# Where does the prefactor 4/F in the field-ionisation rate of hydrogen come from?

I want to estimate how fast a static field empties a phosphorus donor in silicon at tens of kV/cm, treating the donor as a rescaled hydrogen atom. The formula I have for the 1s state is, in atomic units,

$$w=\frac{4}{F}\,e^{-2/(3F)}.$$

A one-dimensional WKB integral through a triangular barrier gives me the exponential, but not the factor $4/F$. How is the whole formula derived? Can it be checked by a second method that does not rely on parabolic coordinates? I would also like to know what each method assumes, so that I can tell whether my fields qualify.

---

## Answer

The prefactor comes from two things that the triangular barrier omits: the sideways spreading of the wave under the barrier, and the Coulomb attraction along the way out. Route 1 accounts for both by separating the variables. Route 2 solves the uniform-field problem for a point source and then multiplies by a Coulomb factor. Neither uses a result of the other.

## Conventions and common premises

Use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. A nonrelativistic electron moves around a fixed charge $Z$ in a uniform static field $F>0$ along $+z$:

$$H=-\tfrac12\nabla^2-\frac Zr+Fz. \tag{1}$$

It escapes towards negative $z$. I write $x=-z$ for the distance downhill and $\rho$ for the distance from the axis.

**Scaling.** The substitution $\mathbf r=\mathbf r'/Z$ turns $H$ into $Z^2$ times the Hamiltonian with unit charge and field $F/Z^3$. A rate scales like an energy, so

$$w(Z,F)=Z^2\,w(1,F/Z^3). \tag{2}$$

It is therefore enough to treat $Z=1$, where the field-free state is $\psi_0=e^{-r}/\sqrt\pi$ with energy $-1/2$.

**The rate.** The decaying state is the solution with outgoing waves at infinity. Its energy is $E-iw/2$, so the probability left in the atom falls as $e^{-wt}$. By the continuity equation, $w$ is the probability flux through a surface beyond the barrier when $\psi$ is normalised to one in the atomic region. Since $w$ will come out exponentially small, I drop the imaginary part of the energy when solving for $\psi$.

**Weak field.** On the downhill axis the potential is $-1/x-Fx$. It equals $-1/2$ at

$$x_\pm=\frac{1\pm\sqrt{1-16F}}{4F}.$$

There is a barrier on the axis for $F<1/16$. For $F\ll1/16$ it is long, running from $x_-$, which is of order one, to $x_+\approx\frac1{2F}$. We seek the leading term of $w$ as $F\to0$.

**The energy.** For a level at $-\kappa^2/2$, your triangular barrier gives the exponent

$$2\int_0^{\kappa^2/(2F)}\sqrt{\kappa^2-2Fx}\,dx=\frac{2\kappa^3}{3F}.$$

The first-order Stark shift of the 1s level vanishes by parity. A shift of order $F^2$ changes this exponent by an amount of order $F$, so we may put $E=-1/2$.

**The matching window.** The field lowers the local decay constant from $1$ to about $1-Fx$, which multiplies the tail of $\psi_0$ by $e^{Fx^2/2}$. The wave function is thus still $\psi_0$, yet already far outside the atom, at distances $r_0$ with

$$1\ll r_0\ll F^{-1/2}. \tag{3}$$

Both inequalities can be met as $F\to0$, for example by $r_0=F^{-1/3}$.

## Route 1: parabolic coordinates and WKB matching

### Separate the variables

Define $\xi=r+z$ and $\eta=r-z$, with azimuth $\varphi$. Then $r=(\xi+\eta)/2$, $z=(\xi-\eta)/2$ and $\rho^2=\xi\eta$. On a function independent of $\varphi$,

$$\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right).$$

Multiplying $(H-E)\psi=0$ by $-r$ gives

$$\left[\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta+1+\frac E2(\xi+\eta)-\frac F4(\xi^2-\eta^2)\right]\psi=0.$$

Apart from the constant, each term involves one variable. Put $\psi=u(\xi)\,v(\eta)/\sqrt{\pi\xi\eta}$ and split the constant as $1=\beta_1+\beta_2$:

$$u''+\left(\frac E2+\frac{\beta_1}{\xi}+\frac1{4\xi^2}-\frac{F\xi}4\right)u=0,$$

$$v''+\left(\frac E2+\frac{\beta_2}{\eta}+\frac1{4\eta^2}+\frac{F\eta}4\right)v=0. \tag{4}$$

The field confines the motion in $\xi$ and opens the motion in $\eta$, so the tunnelling takes place along $\eta$.

At $F=0$ the ground state has $\beta_1=\beta_2=1/2$, $u=\sqrt\xi\,e^{-\xi/2}$ and $v=\sqrt\eta\,e^{-\eta/2}$. The function $u$ is concentrated at $\xi$ of order one, where the field is a small perturbation. To first order,

$$\beta_1=\frac12+\frac F4\int_0^\infty\xi^2e^{-\xi}\,d\xi=\frac12+\frac F2,\qquad\beta_2=\frac12-\frac F2 .$$

I keep the field-free $u$ and $\beta_2=1/2$; the effect of the shift in $\beta_2$ is estimated below. Then

$$\psi=\frac{e^{-\xi/2}}{\sqrt\pi}\,\frac{v(\eta)}{\sqrt\eta},\qquad v''=q^2v, \tag{5}$$

$$q^2=\frac14\left(1-F\eta-\frac2\eta-\frac1{\eta^2}\right).$$

### Express the rate through $v$

The scale factors of the coordinates are

$$h_\xi=\sqrt{\frac{\xi+\eta}{4\xi}},\qquad h_\eta=\sqrt{\frac{\xi+\eta}{4\eta}},\qquad h_\varphi=\sqrt{\xi\eta}.$$

The current normal to a paraboloid of constant $\eta$ is $h_\eta^{-1}\operatorname{Im}(\psi^*\partial_\eta\psi)$, and the area element is $h_\xi h_\varphi\,d\xi\,d\varphi$. Since $h_\xi h_\varphi/h_\eta=\eta$, the flux is

$$w=2\pi\int_0^\infty\eta\operatorname{Im}(\psi^*\partial_\eta\psi)\,d\xi=2\operatorname{Im}(v^*v'). \tag{6}$$

The paraboloid is open on the uphill side, but there $\xi$ is large and $\psi$ vanishes, so (6) is the whole flux.

### Carry the tail through the barrier

Choose $\eta_0$ in the window (3). There $q\approx1/2$ and $v=\sqrt{\eta_0}\,e^{-\eta_0/2}$. The WKB condition $|q'|\ll q^2$ holds for $\eta\gg1$ and $q^3\gg F$, and the WKB solution that continues the tail is

$$v=\sqrt{\frac{\eta_0}{2q}}\;e^{-\eta_0/2}\exp\left(-\int_{\eta_0}^\eta q\,d\eta'\right). \tag{7}$$

The outer turning point lies at $\eta_t\approx1/F$. The WKB condition is violated in a layer of width about $F^{-1/3}$ around it. This is much shorter than $\eta_t$, so $q^2$ is linear across the layer. The connection formula for an outgoing wave at a linear turning point is

$$\frac1{\sqrt q}\exp\left(\int_\eta^{\eta_t}q\,d\eta'\right)\;\longleftrightarrow\;\frac1{\sqrt{|q|}}\exp\left(i\int_{\eta_t}^\eta|q|\,d\eta'+\frac{i\pi}4\right).$$

Write $S=2\int_{\eta_0}^{\eta_t}q\,d\eta$. The second WKB solution, which grows outwards, is comparable to (7) at the turning point. At $\eta_0$ it is therefore smaller by a factor of order $e^{-S}$ and does not disturb the matching.

Beyond the barrier, $\operatorname{Im}(v^*v')=|q|\,|v|^2=\tfrac12\eta_0e^{-\eta_0-S}$. Equation (6) becomes

$$w=\eta_0\,e^{-\eta_0-S}. \tag{8}$$

### Evaluate the barrier integral

Let $p=\sqrt{1-F\eta}$ and expand to first order in the Coulomb term:

$$2q\approx p-\frac1{\eta p}=\frac{d}{d\eta}\left[-\frac{2p^3}{3F}-\ln\frac{1-p}{1+p}\right].$$

At the lower limit $F\eta_0^2\ll1$, so $\frac{2p^3}{3F}\approx\frac{2}{3F}-\eta_0$ and $(1-p)/(1+p)\approx F\eta_0/4$. Hence

$$2\int_{\eta_0}^\eta q\,d\eta'=\frac{2(1-p^3)}{3F}-\eta_0-\ln\left[\frac4{F\eta_0}\,\frac{1-p}{1+p}\right]. \tag{9}$$

Setting $p=0$ gives

$$S=\frac2{3F}-\eta_0-\ln\frac4{F\eta_0}.$$

Because $S$ stands in an exponent, the omitted terms must vanish absolutely as $F\to0$, and they do:

- The terms in $1/\eta^2$ contribute an amount of order $1/\eta_0$.
- Near $\eta_t$ the expansion breaks down in an interval of length of order one, in which $q$ is of order $\sqrt F$. That interval contributes at most of order $\sqrt F$.
- The logarithm is proportional to $\beta_2$, so the shift of $\beta_2$ contributes of order $F\ln(1/F)$.

Insert $S$ into (8). The arbitrary point $\eta_0$ cancels from both the exponent and the prefactor:

$$w=\eta_0\cdot\frac4{F\eta_0}\,e^{-2/(3F)}=\boxed{\frac4F\,e^{-2/(3F)}}$$

## Route 2: a point source in the field, times a Coulomb factor

Write $\psi=Q\,G$, where $G$ is the wave sent out by a point source in the uniform field alone, at energy $-1/2$:

$$\left(-\tfrac12\nabla^2-Fx+\tfrac12\right)G=2\pi\,\delta(\mathbf r). \tag{10}$$

The source strength is chosen so that $G=e^{-r}/r$ at $F=0$. The function $G$ will carry the exponential decay, the spreading and the passage through the turning point. The factor $Q$ will carry the Coulomb attraction and the normalisation.

### Solve for $G$

Fourier transform in the plane perpendicular to the field:

$$G=\int\frac{d^2k}{(2\pi)^2}\,e^{i\mathbf k\cdot\boldsymbol\rho}\,g_k(x),$$

$$-\tfrac12g_k''+\left(\frac{1+k^2}2-Fx\right)g_k=2\pi\,\delta(x).$$

With $\lambda=(2F)^{1/3}$ and $\zeta_k=(1+k^2)/\lambda^2$, this is Airy's equation in the variable $\zeta_k-\lambda x$ on either side of the source. Define $B=\mathrm{Bi}+i\,\mathrm{Ai}$. The Wronskian is $\mathrm{Ai}\,B'-\mathrm{Ai}'B=1/\pi$, and for $\zeta\gg1$

$$\mathrm{Ai}(\zeta)\approx\frac{e^{-\frac23\zeta^{3/2}}}{2\sqrt\pi\,\zeta^{1/4}},\qquad B(\zeta)\approx\frac{e^{\frac23\zeta^{3/2}}}{\sqrt\pi\,\zeta^{1/4}},\qquad B(-\zeta)\approx\frac{e^{i(\frac23\zeta^{3/2}+\frac\pi4)}}{\sqrt\pi\,\zeta^{1/4}}. \tag{11}$$

So $\mathrm{Ai}$ is the solution that decays uphill and $B$ is the one that is outgoing downhill. At $x=0$ the function $g_k$ is continuous and its slope jumps by $-4\pi$. These two conditions and the Wronskian give

$$g_k(x)=\frac{4\pi^2}\lambda\,\mathrm{Ai}(\zeta_k)\,B(\zeta_k-\lambda x),\qquad x>0. \tag{12}$$

### Find the flux of $G$

The Wronskian also gives $\operatorname{Im}(B^*\partial_xB)=\lambda/\pi$. Use Parseval's theorem and $d^2k=\pi\lambda^2\,d\zeta_k$. The flux through any plane $x>0$ is

$$J=\int\frac{d^2k}{(2\pi)^2}\operatorname{Im}(g_k^*g_k')=4\pi^2\lambda\int_{\zeta_0}^\infty\mathrm{Ai}^2(\zeta)\,d\zeta,$$

where $\zeta_0=1/\lambda^2$. For a weak field $\zeta_0\gg1$. By (11) the integrand then falls at the logarithmic rate $2\sqrt{\zeta_0}$ from its value at the lower limit, and the integral is $e^{-\frac43\zeta_0^{3/2}}/(8\pi\zeta_0)$. Since $\zeta_0^{3/2}=1/(2F)$,

$$J=\pi F\,e^{-2/(3F)}. \tag{13}$$

Expanding $\zeta_k^{3/2}$ in $k^2$ shows that the transverse wave numbers have the weight $e^{-k^2/F}$. The electron therefore leaves the barrier in a beam with $k\sim F^{1/2}$ and width $\rho\sim F^{-1/2}$.

### Find $G$ on the axis

At $\rho=0$, equation (12) gives

$$G=\pi\lambda\int_{\zeta_0}^\infty\mathrm{Ai}(\zeta)\,B(\zeta-\lambda x)\,d\zeta.$$

By Airy's equation, the derivative of $\mathrm{Ai}'(\zeta)B(\zeta-\lambda x)-\mathrm{Ai}(\zeta)B'(\zeta-\lambda x)$ with respect to $\zeta$ is $\lambda x$ times the integrand. This combination vanishes at infinity for $x>0$, so

$$G=\frac\pi x\left[\mathrm{Ai}(\zeta_0)\,B'(\zeta_0-\lambda x)-\mathrm{Ai}'(\zeta_0)\,B(\zeta_0-\lambda x)\right].$$

Let $p=\sqrt{1-2Fx}$, so that $\zeta_0-\lambda x=p^2/\lambda^2$. Under the barrier, for $p^3\gg F$, the forms (11) give

$$G\approx\frac{1+p}{2x\sqrt p}\,\exp\left(-\frac{1-p^3}{3F}\right). \tag{14}$$

In the window (3) this reduces to $e^{-x}/x$.

### Find the Coulomb factor

Insert $\psi=QG$ into the Schrödinger equation and use (10). Away from the origin,

$$-\nabla\ln G\cdot\nabla Q-\tfrac12\nabla^2Q=\frac Qr .$$

On the axis $\nabla\ln G$ points along $x$ by symmetry, and the exponent of (14) gives $-\partial_x\ln G\approx p$. Take $Q$ to vary slowly compared with $G$, and across the axis on the same scale $x$ as the Coulomb potential. Dropping $\nabla^2Q$ leaves

$$p\,\frac{dQ}{dx}=\frac Qx. \tag{15}$$

With $x=(1-p^2)/(2F)$ we have $dx/(xp)=-2\,dp/(1-p^2)$, so $Q$ is proportional to $(1-p)/(1+p)$.

The constant follows from the window. There $\psi=e^{-x}/\sqrt\pi$ and $G=e^{-x}/x$, so $Q=x/\sqrt\pi$, while $(1-p)/(1+p)\approx Fx/2$. Therefore

$$Q=\frac2{\sqrt\pi\,F}\,\frac{1-p}{1+p}. \tag{16}$$

To check the slow variation, differentiate (16) twice and the prefactor of (14) once. The terms left out of (15) are of relative order $1/(xp^2)$ and $F/p^3$. They are small from the window up to a layer of width about $F^{-1/3}$ around the exit point $x=1/(2F)$.

### Cross the exit

Within that layer the Coulomb potential is nearly the constant $-2F$. It displaces the turning point by two length units and the argument of the Airy function by $2\lambda$. Across the layer, $Q$ thus changes by a relative amount of order $F^{1/3}$, and at leading order it has the value of (16) at $p=0$:

$$Q_{\rm exit}=\frac2{\sqrt\pi\,F}.$$

Beyond the layer, the outgoing wave corresponds to $p=-i|p|$. The ratio $(1-p)/(1+p)$ then has modulus one, so $|Q|$ stays at $Q_{\rm exit}$. The phase of $Q$ adds $1/(x|p|)$ to the wave number $|p|$, a relative change of order $F/|p|^2$, which is small outside the layer.

Across the beam near the exit, $\rho^2/x^2$ is of order $F$. The Coulomb potential, and with it $Q$, is therefore uniform over the beam at leading order. The flux of $\psi$ is the flux of $G$ times $Q_{\rm exit}^2$:

$$w=Q_{\rm exit}^2\,J=\frac4{\pi F^2}\cdot\pi F\,e^{-2/(3F)}=\boxed{\frac4F\,e^{-2/(3F)}}$$

This shows where your missing factor comes from. The spreading of the wave from a point source supplies $\pi F$. The Coulomb attraction, with the normalisation of the 1s state, supplies $4/(\pi F^2)$.

## Comparing the two

The routes agree on the wave function as well as on the rate. On the downhill axis $\xi=0$ and $\eta=2x$, so the two definitions of $p$ coincide. Equations (5), (7) and (9) of route 1, and the product of (14) and (16) of route 2, both give

$$\psi=\frac{2}{\sqrt{\pi p}\,(1+p)}\,\exp\left(-\frac{1-p^3}{3F}\right).$$

Restoring the charge with (2),

$$w=\frac{4Z^5}{F}\exp\left(-\frac{2Z^3}{3F}\right),\qquad F\ll\frac{Z^3}{16}. \tag{17}$$

## What each route assumes

**Both** start from the Hamiltonian (1) and identify the rate with the flux of an outgoing-wave solution. Both use the unperturbed energy and the unperturbed tail in the window (3), and both yield the leading term as $F/Z^3\to0$. Their agreement checks the passage through the barrier; it does not test these shared premises.

**Route 1** assumes in addition:

- The potential is Coulomb plus linear at every distance, so that the equation separates.
- The motion in $\xi$ is that of the field-free ground state. This fixes the transverse shape of the wave.
- The WKB form holds in $\eta$ from the window to the neighbourhood of a linear turning point.
- The barrier integral may be expanded to first order in the Coulomb term.

**Route 2** assumes in addition:

- Outside the window's inner edge, the binding potential acts through a slowly varying factor $Q$, obeying (15).
- That factor is constant in modulus through the exit layer and uniform across the beam.

Route 2 needs no separation of the full problem and no WKB connection formula, since the Airy functions in (12) are valid through the turning point. The atom enters it through the tail of its wave function and the potential along the way out.

Route 2 therefore also covers a spherical potential that differs from $-Z/r$ inside a core of fixed radius. Let a non-degenerate s state of energy $-\kappa^2/2$ have the normalised tail $A\,r^{\nu-1}e^{-\kappa r}$, with $\nu=Z/\kappa$. Since no other state shares its energy, its first-order Stark shift vanishes by parity, and we may again use the unperturbed energy. In units where $\kappa=1$, the right side of (15) gains a factor $\nu$, so $Q_{\rm exit}=A\,(2/F)^\nu$, while (13) is unchanged. Restoring $\kappa$ by scaling gives, for $F/\kappa^3\to0$,

$$w=\pi A^2\,\frac F{\kappa^2}\left(\frac{2\kappa^2}F\right)^{2\nu}\exp\left(-\frac{2\kappa^3}{3F}\right).$$

For $\kappa=Z$ and $A^2=Z^3/\pi$ this is (17).

## Your donor

Model the donor as an electron in a single isotropic parabolic band of mass $m^*$, bound by a unit charge screened by a dielectric constant $\varepsilon$, with no core correction and no coupling to phonons. This is the Hamiltonian (1) with $Z=1$ and rescaled units of energy, length and field:

$$E_*=\frac{m^*}{m_e}\frac{E_h}{\varepsilon^2},\qquad a_*=\varepsilon\,\frac{m_e}{m^*}\,a_0,\qquad\mathcal E_*=\frac{E_*}{e\,a_*}.$$

Here $E_h$ is the Hartree energy and $a_0$ the Bohr radius. The binding energy is $E_B=\tfrac12E_*$, and the barrier on the axis closes at the field $\mathcal E_b=\mathcal E_*/16$. For a field $\mathcal E$ inside the crystal, $F=\mathcal E/\mathcal E_*$ and

$$w=\frac{4E_*}{\hbar}\,\frac{\mathcal E_*}{\mathcal E}\,\exp\left(-\frac{2\mathcal E_*}{3\mathcal E}\right). \tag{18}$$

For silicon take the static dielectric constant 11.7 (compiled value, Ioffe Institute). For $m^*/m_e$ I use two assumed values, 0.3 and 0.4, so the following numbers belong to the model and not to the real phosphorus donor.

| $m^*/m_e$ | Binding energy $E_B$ (meV) | $a_*$ (nm) | $\mathcal E_*$ (kV/cm) | $\mathcal E_b$ (kV/cm) |
|---|---|---|---|---|
| 0.3 | 29.8 | 2.06 | 289 | 18.1 |
| 0.4 | 39.8 | 1.55 | 514 | 32.1 |

The leading term (18) then takes the values below. The third column is the quantity that the weak-field premise requires to be small.

| $m^*/m_e$ | $\mathcal E$ (kV/cm) | $16F$ | $w$ (1/s) |
|---|---|---|---|
| 0.3 | 5 | 0.28 | 0.39 |
| 0.3 | 10 | 0.55 | 4.5 × 10⁷ |
| 0.4 | 10 | 0.31 | 33 |
| 0.4 | 20 | 0.62 | 4.5 × 10⁸ |

The exponent is proportional to $m^{*2}/\varepsilon^3$, so the rate depends strongly on the assumed mass. At 10 kV/cm the lighter mass gives a rate larger by a factor of 1.4 × 10⁶.

Your range of fields reaches the end of the weak-field regime. At 20 kV/cm the lighter model has $16F$ = 1.11, so the top of the barrier on the axis already lies below the unperturbed level. At 30 kV/cm the heavier model has $16F$ = 0.93, close to one. The two derivations establish (18) for fields well below $\mathcal E_b$, which is 18 kV/cm for the lighter mass and 32 kV/cm for the heavier.

The rate climbs most steeply at the weakest fields, and there the two masses also differ most, as the plot of (18) against the field shows for $\varepsilon$ = 11.7 and $m^*/m_e$ = 0.3 and 0.4. The vertical line marks $\mathcal E_b$ for the lighter mass, whose curve to the right of it is only a continuation of the formula. The axis ends just short of $\mathcal E_b$ for the heavier mass.

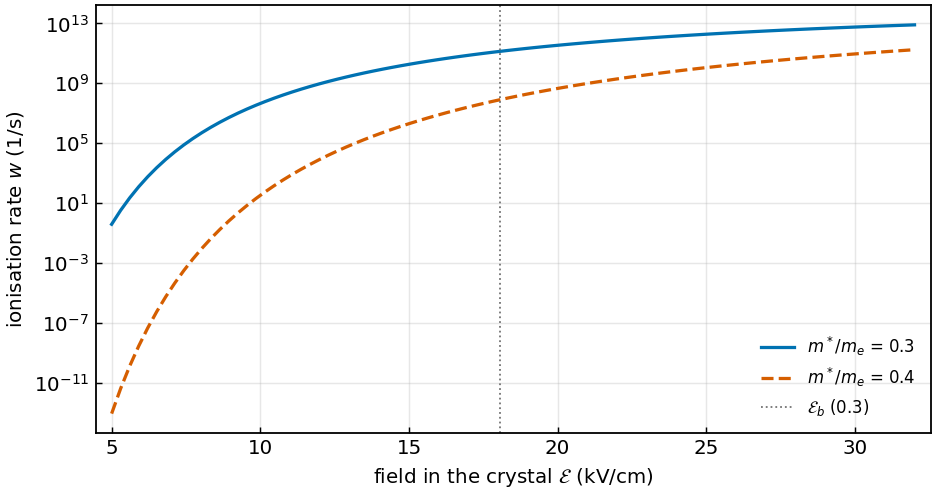

